# Single-trap leakage spectrum for a flat trap-energy density

A trap at the oxide interface beneath the gate edge of a DRAM storage node drains the node by generating electron–hole pairs, at a rate set by its energy level. This page derives how the currents of single traps are distributed when the levels are spread evenly over the band gap, and what that implies for retention times. The central quantity is the **leakage spectrum** $\rho(i)$, defined so that $\rho(i)\,di$ is the mean number of traps per cell whose current lies between $i$ and $i+di$.

## Premises and conventions

We write $q>0$ for the elementary charge, $k$ for Boltzmann's constant and $T$ for the uniform temperature. The band edges are $E_v$ and $E_c$, the gap is $E_g=E_c-E_v$, the intrinsic level is $E_i$ and the intrinsic density is $n_i$. A current is positive when it discharges the node.

1. **Traps.** Each trap has one fixed level $E$ and is either empty or holds one electron, with degeneracy factor one. Traps act independently. The capture coefficients $c_n$ for electrons and $c_p$ for holes (volume per unit time) are the same for all traps.
2. **Emission.** The bands obey Boltzmann statistics. The emission rates keep their thermal-equilibrium values under bias and do not depend on the electric field.
3. **Depletion.** The node is an n-type region held positive against a p-type body. Its depletion region meets the oxide over an area $A$, where both free-carrier densities are set to zero. Every emitted electron reaches the node and every emitted hole reaches the body.
4. **Flat density.** The levels in a cell form a Poisson process on $E_v<E<E_c$ with constant intensity $G=D_{it}A$, where $D_{it}$ is the number of traps per unit area and energy. Thus the number of levels in an energy set of total width $\Delta E$ is Poisson distributed with mean $G\,\Delta E$, and the numbers in disjoint sets are independent.
5. **Retention.** The traps are the sole leakage path. Each carries its steady-state mean current throughout the discharge. A cell of capacitance $C$ fails once its voltage has dropped by more than the sensing margin $\Delta V$, that is, once it has lost more than the charge $Q=C\,\Delta V$.

## Step 1: emission rates from detailed balance

Let $e_n$ be the rate at which a filled trap emits its electron to the conduction band. Let $e_p$ be the rate at which an empty trap emits a hole, which means that it takes an electron from the valence band.

In equilibrium at Fermi level $E_F$, the occupancy $f_0$ follows the Fermi function and the carrier densities follow premise 2:

$$\frac{1-f_0}{f_0}=\mathrm e^{(E-E_F)/kT},\qquad n_0=n_i\,\mathrm e^{(E_F-E_i)/kT},\qquad p_0=n_i\,\mathrm e^{(E_i-E_F)/kT}.$$

Detailed balance equates emission and capture for each band separately:

$$e_nf_0=c_nn_0(1-f_0),\qquad e_p(1-f_0)=c_pp_0f_0 .$$

When we solve for the rates, $E_F$ cancels. With $u=(E-E_i)/kT$,

$$e_n=c_nn_i\,\mathrm e^{u},\qquad e_p=c_pn_i\,\mathrm e^{-u}. \tag{1}$$

By premise 2 these rates also apply in the biased cell.

## Step 2: the current of one trap

Premise 3 leaves no carriers to capture, so the occupancy $f$ obeys

$$\frac{df}{dt}=e_p(1-f)-e_nf .$$

The steady state is $f=e_p/(e_n+e_p)$. Electrons then leave the trap at the mean rate $e_nf$, and each removes a charge $q$ from the positive node. Using (1),

$$i=q\,\frac{e_ne_p}{e_n+e_p}=\frac{q\,n_i\,c_nc_p}{c_n\mathrm e^{u}+c_p\mathrm e^{-u}} . \tag{2}$$

Define $u_0=\tfrac12\ln(c_p/c_n)$. Then $c_n=\sqrt{c_nc_p}\,\mathrm e^{-u_0}$ and $c_p=\sqrt{c_nc_p}\,\mathrm e^{u_0}$, so the denominator of (2) equals $2\sqrt{c_nc_p}\cosh(u-u_0)$. Hence

$$i(E)=i_m\operatorname{sech}\frac{E-E_0}{kT},\qquad i_m=\frac{q\,n_i\sqrt{c_nc_p}}{2},\qquad E_0=E_i+\frac{kT}{2}\ln\frac{c_p}{c_n}. \tag{3}$$

The current is even in $E-E_0$ and falls monotonically on both sides of its maximum $i_m$. For equal capture coefficients $E_0=E_i$, and (3) becomes $i=i_m\operatorname{sech}[(E-E_i)/kT]$.

We take $E_0$ to lie inside the gap and introduce the scaled variables

$$x=\frac{E-E_0}{kT},\qquad y=\frac{i}{i_m},\qquad x_c=\frac{E_c-E_0}{kT},\qquad x_v=\frac{E_0-E_v}{kT}.$$

The gap is the interval $-x_v<x<x_c$, and it holds on average $GkT$ traps per unit of $x$. Levels at the two band edges carry the currents $i_c=i_m\operatorname{sech}x_c$ and $i_v=i_m\operatorname{sech}x_v$. We call the larger of these $i_*$.

## Step 3: counting the traps above a given current

Fix a current $i$ with $0<i\le i_m$. A trap exceeds it when $\operatorname{sech}x>y$, which is equivalent to $-X<x<X$ with

$$X=\operatorname{arcosh}\frac1y=\ln\frac{1+\sqrt{1-y^2}}{y}. \tag{4}$$

The logarithmic form follows by writing $\cosh X=1/y$ as a quadratic equation for $\mathrm e^{X}$ and taking the root that is at least one.

By premise 4, the mean number $N(i)$ of traps above the current $i$ is $GkT$ times the length of the part of this window that lies inside the gap:

$$N(i)=GkT\,\bigl[\min(X,x_c)+\min(X,x_v)\bigr]. \tag{5}$$

For $i\ge i_*$ the whole window fits inside the gap, so

$$N(i)=2GkT\operatorname{arcosh}\frac{i_m}{i},\qquad i_*\le i\le i_m . \tag{6}$$

## Step 4: the spectrum

The mean number of traps between $i$ and $i+di$ is $N(i)-N(i+di)$, so $\rho=-dN/di$. Differentiating $\cosh X=i_m/i$ gives

$$\sinh X\,\frac{dX}{di}=-\frac{i_m}{i^2}.$$

Since $X\ge0$, we have $\sinh X=\sqrt{\cosh^2X-1}=(i_m/i)\sqrt{1-y^2}$, and therefore

$$\frac{dX}{di}=-\frac{1}{i\sqrt{1-y^2}} .$$

Inserting this in the derivative of (6) gives the result, which rests on premises 1 to 4:

$$\boxed{\rho(i)=\frac{2GkT}{i\sqrt{1-(i/i_m)^2}}},\qquad i_*<i<i_m . \tag{7}$$

The factor 2 counts the two levels $E_0\pm kTX$ that carry the same current. No trap exceeds $i_m$, so $\rho=0$ above it.

As $i$ decreases, each term of (5) stops growing once its level reaches the band edge. With the unit step function $\Theta$, the spectrum over the whole range $0<i<i_m$ is therefore

$$\rho(i)=\frac{GkT\,\bigl[\Theta(i-i_c)+\Theta(i-i_v)\bigr]}{i\sqrt{1-(i/i_m)^2}} . \tag{8}$$

The two terms integrate to $GkT\,x_c$ and $GkT\,x_v$. Their sum is $GE_g$, the mean number of traps in the cell, as premise 4 requires. The band edges thus keep the integral of the $1/i$ factor finite.

## Step 5: the two ends of the spectrum

**Small currents.** The mean number of traps per unit of $\ln i$ is

$$i\rho(i)=\frac{2GkT}{\sqrt{1-y^2}}=2GkT\left[1+\frac{y^2}{2}+O(y^4)\right].$$

For $i_*<i\ll i_m$ this is a plateau: the spectrum is **log-uniform**, and each decade of current holds the mean number

$$N_{\rm dec}=2GkT\ln 10 . \tag{9}$$

Because $1/\sqrt{1-y^2}$ increases with $y$, the count in a decade above $i_*$ whose upper end is $y$ lies between $N_{\rm dec}$ and $N_{\rm dec}/\sqrt{1-y^2}$. The plateau height contains neither $n_i$ nor the capture coefficients. Those set $i_m$ and so place the spectrum along the $\ln i$ axis.

**Currents near the maximum.** Put $y=1-\delta$, so that $1-y^2=\delta(2-\delta)$. To leading order in small $\delta$, equation (7) and its integral up to $i_m$ are

$$\rho\simeq\frac{2GkT}{i_m\sqrt{2\delta}},\qquad N\simeq2GkT\sqrt{2\delta}. \tag{10}$$

The density diverges because $i(E)$ has zero slope at $E_0$: an energy interval of width proportional to $\sqrt\delta$ maps onto a current interval of width proportional to $\delta$. The count $N$ tends to zero with $\delta$, so this **pile-up is integrable**.

To find its weight, subtract from (6) the count that the plateau would give if it continued up to $i_m$. By (4),

$$N(i)-2GkT\ln\frac{i_m}{i}=2GkT\ln\left(1+\sqrt{1-y^2}\right)<2GkT\ln2 . \tag{11}$$

The excess approaches this bound at small $y$. The pile-up therefore adds at most as many traps as a factor of two in current holds on the plateau.

The spectrum leaves its plateau only in the top decade of current: $i\rho/(2GkT)$, plotted against $i/i_m$ for $i>i_*$, is still 1.005 at $y$ = 0.1 but reaches 2.294 at $y$ = 0.9. Closer to $i_m$ it merges with the inverse-square-root divergence of (10). In these scaled variables the curve has no free parameter, and the area between it and the plateau, measured in $\ln i$ up to $i_m$, approaches the $\ln 2$ of (11).

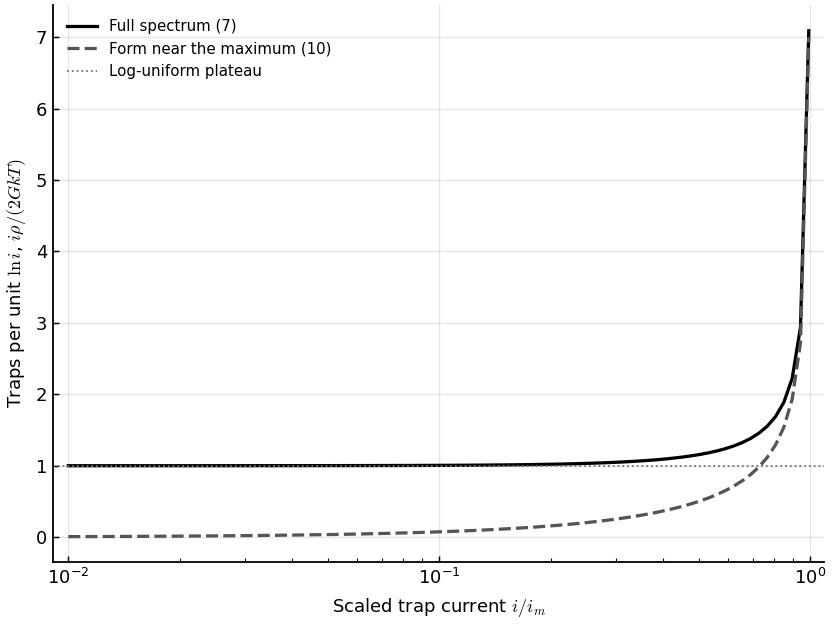

## Step 6: mean and variance of the cell current

The cell current $I$ is the sum of its trap currents. Divide the gap into narrow bins of width $dE$. The number of traps in a bin is Poisson distributed, so its mean and variance both equal $G\,dE$. The bin contributes $i(E)\,G\,dE$ to the mean of $I$ and $i(E)^2G\,dE$ to its variance, and the variances add because the bins are independent.

The antiderivatives of $\operatorname{sech}x$ and $\operatorname{sech}^2x$ are $\arctan(\sinh x)$ and $\tanh x$, so

$$\langle I\rangle=GkT\,i_m\bigl[\arctan(\sinh x_c)+\arctan(\sinh x_v)\bigr],$$

$$\operatorname{Var}I=GkT\,i_m^2\bigl[\tanh x_c+\tanh x_v\bigr]. \tag{12}$$

In the wide-gap limit $x_c,x_v\to\infty$ these become $\pi GkT\,i_m$ and $2GkT\,i_m^2$.

By (7), the traps above a current $i\ge i_*$ contribute to the mean

$$\int_i^{i_m}i'\rho(i')\,di'=2GkT\,i_m\int_y^1\frac{dy'}{\sqrt{1-y'^2}}=2GkT\,i_m\arccos y .$$

In the wide-gap limit their share is $(2/\pi)\arccos y$. Setting $y=1/2$ shows that the traps above $i_m/2$ then carry two thirds of the mean leakage.

## Step 7: from the spectrum to retention failures

By premise 5, a cell has failed at time $t$ if $I>Q/t$. Let $F(t)$ be the probability of this event, and let $t_m=Q/i_m$ be the shortest retention time that one trap can produce.

Split the traps into strong ones, with current above $Q/t$, and the remaining weak ones. The two groups occupy disjoint energy sets, so their numbers are independent Poisson variables, with means $N=N(Q/t)$ and $M=GE_g-N$.

One strong trap suffices for failure. The probability of having at least one is $1-\mathrm e^{-N}$, which by (6) is

$$F_1(t)=1-\exp\left[-2GkT\operatorname{arcosh}\frac{t}{t_m}\right],\qquad t_m\le t\le\frac{Q}{i_*}. \tag{13}$$

A cell without a strong trap needs at least two weak ones to fail. The probability of two or more weak traps is

$$1-\mathrm e^{-M}(1+M)=\int_0^M s\,\mathrm e^{-s}\,ds\le\frac{M^2}{2}.$$

Since $M\le GE_g$, the failure probability is bracketed by

$$F_1(t)\le F(t)\le F_1(t)+\tfrac12(GE_g)^2 . \tag{14}$$

To first order in $G$, therefore, $F(t)=2GkT\operatorname{arcosh}(t/t_m)$ in the range of (13). At this order the pile-up becomes a square-root onset of failures at $t_m$, by (10) with $\delta=1-t_m/t$. The plateau becomes a rise of $F$ by $N_{\rm dec}$ per decade of time for $t\gg t_m$.

## Numerical illustration: traps beneath a storage-node gate edge

Consider an array of 10⁹ cells at 360 K. All parameters in the following table are assumed values of a model semiconductor and cell, and the results belong to that model.

| Assumed parameter | Value |
|---|---|
| Band gap $E_g$ | 1.1 eV |
| Effective densities of states $N_c=N_v$ | 3 × 10¹⁹ cm⁻³ |
| Capture coefficients $c_n=c_p$ | 10⁻⁸ cm³/s |
| Interface trap density $D_{it}$ | 10¹⁰ cm⁻² eV⁻¹ |
| Length of the gate edge | 20 nm |
| Width of the depleted interface strip | 5 nm |
| Storage capacitance $C$ | 10 fF |
| Sensing margin $\Delta V$ | 0.2 V |

**Scales.** The thermal energy is $kT$ = 31.0 meV, and Boltzmann statistics give $n_i=\sqrt{N_cN_v}\,\mathrm e^{-E_g/2kT}$ = 5.99 × 10¹¹ cm⁻³. Equal densities of states put $E_i$ at midgap, and equal capture coefficients put $E_0$ there too, so $x_c=x_v$ = 17.7. Equation (3) gives $i_m$ = 0.480 fA, and (7) holds down to $i_*$ = 1.92 × 10⁻⁸ fA.

The strip has the area $A$ = 100 nm², so $G$ = 0.0100 eV⁻¹ and a cell holds on average $GE_g$ = 0.0110 traps. The plateau height is $2GkT$ = 6.20 × 10⁻⁴. The charge margin is $Q$ = 2 fC, which gives $t_m$ = 4.17 s.

**Spectrum and failures.** Equations (4), (6), (7) and (13) give the following values. The last column is the expected number of cells in the array with at least one trap above $i$, which is the array size times $F_1(Q/i)$.

| $i/i_m$ | Half-width $kTX$ (meV) | $i\rho/(2GkT)$ | $N(i)$ | $t=Q/i$ (s) | Cells |
|---|---|---|---|---|---|
| 0.9 | 14.5 | 2.294 | 2.90 × 10⁻⁴ | 4.63 | 2.90 × 10⁵ |
| 0.5 | 40.9 | 1.155 | 8.17 × 10⁻⁴ | 8.34 | 8.17 × 10⁵ |
| 0.1 | 92.9 | 1.005 | 0.00186 | 41.7 | 1.86 × 10⁶ |
| 0.01 | 164 | 1.000 | 0.00329 | 417 | 3.28 × 10⁶ |

The decade between the last two rows holds 0.001430 traps per cell, compared with the plateau value $N_{\rm dec}$ = 0.001429. The top decade holds 0.00186. Its excess over the plateau, 4.29 × 10⁻⁴, is the pile-up, and it lies below the bound $2GkT\ln2$ = 4.30 × 10⁻⁴ of (11).

**Cell statistics.** By (12), the mean cell current is 4.68 × 10⁻⁴ fA and its standard deviation is 0.0120 fA. The spread exceeds the mean, and a fraction $\mathrm e^{-GE_g}$ = 0.989 of the cells has no trap at all. By (14), failures caused by several weak traps together add at most 60500 cells to any entry in the last column. After 41.7 s without refresh, the expected number of failed cells in the model array therefore lies between 1.86 × 10⁶ and 1.92 × 10⁶.